# Retained dose beneath a perfectly absorbing surface

**Student:** An implanted layer is annealed, and the surface takes up every dopant atom that reaches it. I want the dose left in the solid. Which premises do I need?

**Lecturer:** Let the solid fill $x>0$, with depth $x$ measured from a fixed surface. $C(x,t)$ is the dopant concentration, and the flux toward larger $x$ is $-D\,\partial C/\partial x$. The premises are:

1. $\partial C/\partial t = D\,\partial^2 C/\partial x^2$ for $x>0$, $t>0$, with constant $D>0$. There is no drift, clustering or source in the solid.
2. $C(0,t)=0$ for $t>0$. This is what "perfectly absorbing" means here.
3. The initial profile $C_0(x)\ge 0$ has a finite dose $Q_0=\int_0^\infty C_0\,dx$, and $\int_0^\infty |C(x,t)-C_0(x)|\,dx\to 0$ as $t\to 0^+$.
4. For $t>0$, $C$ and its first two $x$-derivatives are continuous up to $x=0$. On every closed time interval inside $t>0$ they are bounded by an integrable function of $x$ that does not depend on time. $C$ and $\partial C/\partial x$ vanish as $x\to\infty$.

The retained dose is $Q(t)=\int_0^\infty C(x,t)\,dx$, in atoms per area.

**Student:** The concentration at the surface is zero. How can atoms leave through a plane where there are none?

**Lecturer:** The flux depends on the slope, not on the value. Premise 4 lets us differentiate under the integral:

$$\frac{dQ}{dt}=D\int_0^\infty \frac{\partial^2 C}{\partial x^2}\,dx=-D\left.\frac{\partial C}{\partial x}\right|_{x=0}.$$

A positive slope at the surface therefore drains the solid.

**Student:** That needs the slope at all times, so I would have to solve for the whole profile first.

**Lecturer:** We can avoid that by weighting the profile. Fix the final time $t$, let $s$ run from $0$ to $t$, and consider

$$I(s)=\int_0^\infty C(x,s)\,\varphi(x,s)\,dx .$$

We want a weight $\varphi$ that keeps $I$ constant and becomes $1$ at $s=t$. Then $I$ ends as $Q(t)$ and begins as an integral over the known $C_0$.

**Student:** What does constancy demand of the weight?

**Lecturer:** Differentiate, insert the diffusion equation, and integrate by parts twice:

$$\frac{dI}{ds}=\int_0^\infty C\left(\frac{\partial\varphi}{\partial s}+D\frac{\partial^2\varphi}{\partial x^2}\right)dx+D\left[\varphi\frac{\partial C}{\partial x}-C\frac{\partial\varphi}{\partial x}\right]_0^\infty .$$

The integral vanishes if

$$\frac{\partial\varphi}{\partial s}=-D\frac{\partial^2\varphi}{\partial x^2}.$$

At infinity the bracket vanishes if $\varphi$ and its slope stay bounded. At $x=0$ the second term vanishes because $C=0$. The first vanishes if we require $\varphi(0,s)=0$.

**Student:** The weight must be zero at the surface and one everywhere inside at the final time. Can one function do both?

**Lecturer:** Yes, because the second condition is a limit at each fixed $x>0$. Write $\tau=t-s$ for the time remaining. The equation becomes $\partial\varphi/\partial\tau=D\,\partial^2\varphi/\partial x^2$. Try a function of one combined variable:

$$\varphi=f(\eta),\qquad \eta=\frac{x}{2\sqrt{D\tau}} .$$

The two sides are

$$\frac{\partial\varphi}{\partial\tau}=-\frac{\eta}{2\tau}f'(\eta),\qquad D\frac{\partial^2\varphi}{\partial x^2}=\frac{1}{4\tau}f''(\eta),$$

so $f''=-2\eta f'$. One integration gives $f'=A e^{-\eta^2}$. The conditions $f(0)=0$ and $f(\infty)=1$ then fix

$$f(\eta)=\frac{2}{\sqrt\pi}\int_0^\eta e^{-u^2}du=\operatorname{erf}(\eta).$$

For $s$ in any closed interval inside $0<s<t$, this weight and the derivatives we used are bounded. With premise 4, that justifies the differentiation and both integrations by parts. Hence $I(s)$ is constant for $0<s<t$.

**Student:** You have constancy between the end times. The result needs the end times themselves, and $C_0$ may be nonzero at $x=0$, where the boundary value jumps to zero.

**Lecturer:** Both limits need an argument, and neither uses $C_0(0)$.

As $s\to t$, the weight tends to $1$ at every $x>0$ and stays between $0$ and $1$. Premise 4 bounds $C$ by an integrable function near the final time. Dominated convergence gives $I(s)\to Q(t)$.

As $s\to 0$, use $0\le\varphi\le1$:

$$\left|I(s)-\int_0^\infty C_0\,\varphi(x,0)\,dx\right|\le\int_0^\infty|C(x,s)-C_0|\,dx+\int_0^\infty C_0\,|\varphi(x,s)-\varphi(x,0)|\,dx .$$

The first term vanishes by premise 3, the second by dominated convergence. Equating the two limits gives

$$\boxed{\,Q(t)=\int_0^\infty C_0(x)\,\operatorname{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right)dx\,}$$

At fixed $x$ the weight falls as $t$ grows, so the retained dose falls too. At fixed $t$ the weight rises with $x$, so deeper atoms contribute a larger retained fraction.

**Student:** For long times I have seen $M_1/\sqrt{\pi Dt}$, with $M_1=\int_0^\infty x\,C_0\,dx$. How can $Q$ tend to something that still changes with time?

**Lecturer:** The statement concerns a ratio. Assume $0<M_1<\infty$. Since $e^{-u^2}\le1$, we have $\operatorname{erf}(z)\le 2z/\sqrt\pi$, and therefore

$$\sqrt{\pi Dt}\;\operatorname{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right)\le x .$$

At fixed $x$ the left side tends to $x$ as $t\to\infty$, because $\operatorname{erf}(z)/z\to2/\sqrt\pi$ as $z\to0$. The function $x\,C_0(x)$ is integrable and dominates the integrand, so

$$\lim_{t\to\infty}\sqrt{\pi Dt}\;Q(t)=M_1,\qquad\text{that is}\qquad Q(t)\sim\frac{M_1}{\sqrt{\pi Dt}} .$$

$Q$ itself tends to zero.

**Student:** A limit does not tell me whether my anneal is long enough.

**Lecturer:** A lower bound does. From $e^{-u^2}\ge1-u^2$ we get $\operatorname{erf}(z)\ge\frac{2}{\sqrt\pi}\left(z-\frac{z^3}{3}\right)$. If $M_3=\int_0^\infty x^3C_0\,dx$ is finite as well, inserting $z=x/(2\sqrt{Dt})$ gives

$$\frac{M_1}{\sqrt{\pi Dt}}\left(1-\frac{M_3}{12\,Dt\,M_1}\right)\le Q(t)\le\frac{M_1}{\sqrt{\pi Dt}} .$$

The long-time formula thus overstates the dose, and its relative excess, measured against the formula's own value, is at most $M_3/(12\,Dt\,M_1)$.

**Student:** I would trust the boxed formula more if it agreed with a profile solved by other means.

**Lecturer:** Take a buried peak. Let $g_v(x)=e^{-x^2/(2v)}/\sqrt{2\pi v}$ be the normalized Gaussian of variance $v$, and set

$$C_0(x)=N\left[g_{\sigma^2}(x-R)-g_{\sigma^2}(x+R)\right],\qquad x>0 ,$$

with positive $N$, $R$ and $\sigma$. This is positive for $x>0$, since $|x-R|<x+R$. Because $\partial g_v/\partial v=\frac12\,\partial^2g_v/\partial x^2$, letting the variance grow as $v=\sigma^2+2Dt$ solves the diffusion equation:

$$C(x,t)=N\left[g_v(x-R)-g_v(x+R)\right].$$

The two terms cancel at $x=0$, so all four premises hold. Integrating the Gaussians over $x>0$ gives

$$Q(t)=\frac N2\left[1+\operatorname{erf}\frac{R}{\sqrt{2v}}\right]-\frac N2\left[1-\operatorname{erf}\frac{R}{\sqrt{2v}}\right]=N\operatorname{erf}\!\left(\frac{R}{\sqrt{2\sigma^2+4Dt}}\right).$$

**Student:** And the boxed formula, which sees the initial profile alone?

**Lecturer:** Replace $x$ by $-x$ in the term with $g_{\sigma^2}(x+R)$. Since erf is odd, the two terms join into one integral over the whole line:

$$Q=N\int_{-\infty}^{\infty}g_{\sigma^2}(x-R)\operatorname{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right)dx .$$

Shift the variable by $R$ and differentiate with respect to $R$. The derivative of the error function is $2g_{2Dt}$, and the convolution of two Gaussians adds their variances:

$$\frac{\partial Q}{\partial R}=2N\int_{-\infty}^{\infty}g_{\sigma^2}(x-R)\,g_{2Dt}(x)\,dx=2N\,g_v(R).$$

At $R=0$ the integrand is odd and $Q=0$. Integrating from $0$ to $R$ returns $N\operatorname{erf}(R/\sqrt{2v})$, the same dose as before.

**Student:** Then what are the moments for this profile?

**Lecturer:** The same reflection works for the odd weights $x$ and $x^3$. It gives the Gaussian's own moments on the whole line:

$$M_1=NR,\qquad M_3=N(R^3+3R\sigma^2),\qquad \frac{M_3}{12\,Dt\,M_1}=\frac{R^2+3\sigma^2}{12\,Dt}.$$

**Student:** Why should the first moment survive in the long-time law when the dose does not?

**Lecturer:** For this profile $x\,\partial C/\partial x$ vanishes at infinity, and the Gaussian tails permit differentiation under the integral. So

$$\frac{d}{dt}\int_0^\infty xC\,dx=D\left[x\frac{\partial C}{\partial x}-C\right]_0^\infty=0 .$$

The first moment is conserved while atoms leave. The mean depth of the retained atoms is therefore $M_1/Q(t)$, which grows as the dose falls and approaches $\sqrt{\pi Dt}$ in ratio.

**Student:** Put numbers to it for an indium implant in silicon with a strongly absorbing surface.

**Lecturer:** We treat the surface as perfectly absorbing and use a model implant. Its assumed parameters are $N=$ 10¹⁴ cm⁻², $R=$ 60 nm, $\sigma=$ 20 nm and $D=$ 10⁻¹⁴ cm²/s. The results belong to this model; they are not measured properties of indium in silicon. The initial dose is $Q_0=N\operatorname{erf}(R/(\sqrt2\,\sigma))=$ 9.97 × 10¹³ cm⁻². For two chosen anneal times:

| Quantity | Shorter anneal | Longer anneal |
|---|---|---|
| Time $t$ | 1800 s | 36000 s |
| $2\sqrt{Dt}$ | 84.9 nm | 379 nm |
| Retained dose $Q$ | 6.57 × 10¹³ cm⁻² | 1.76 × 10¹³ cm⁻² |
| Retained share $Q/Q_0$ | 65.9 % | 17.7 % |
| $M_1/\sqrt{\pi Dt}$ | 7.98 × 10¹³ cm⁻² | 1.78 × 10¹³ cm⁻² |
| Excess relative to $M_1/\sqrt{\pi Dt}$ | 17.6 % | 1.10 % |
| Bound on that excess | 22.2 % | 1.11 % |
| Mean depth $M_1/Q$ | 91.3 nm | 340 nm |

For the shorter anneal, the error-function result is the one to use: the long-time formula overstates the dose by 17.6 % of its own value. For the longer anneal that excess falls to 1.10 %, within the derived bound.

Anneal time $t$ runs along the horizontal axis of the plot, which shows the retained dose and the long-time formula for fixed $N=$ 10¹⁴ cm⁻², $R=$ 60 nm, $\sigma=$ 20 nm and $D=$ 10⁻¹⁴ cm²/s. At short times $Q$ stays close to the initial dose $Q_0$, while the formula lies far above it. At long times $Q$ approaches the formula from below, and both continue to fall.

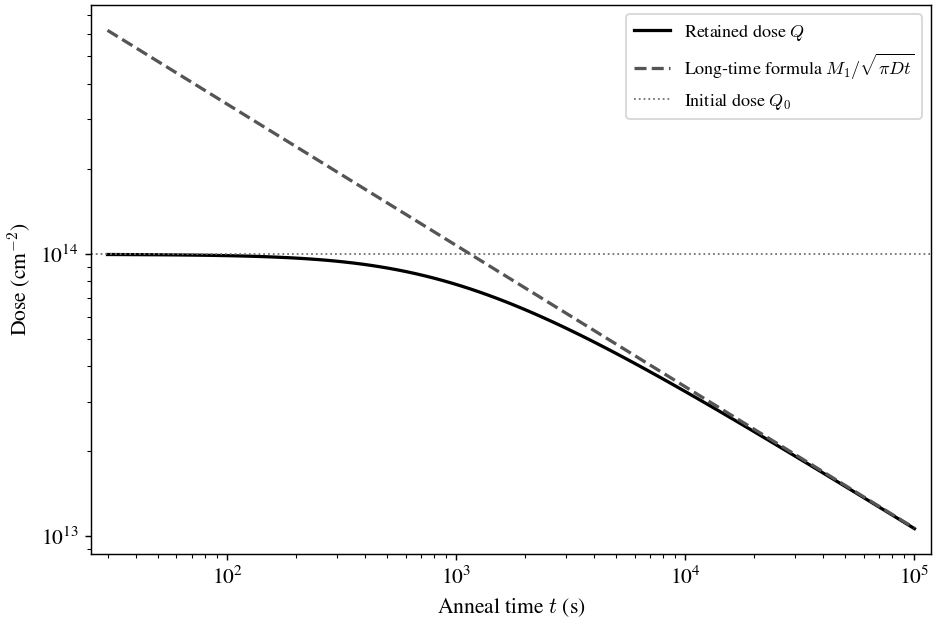

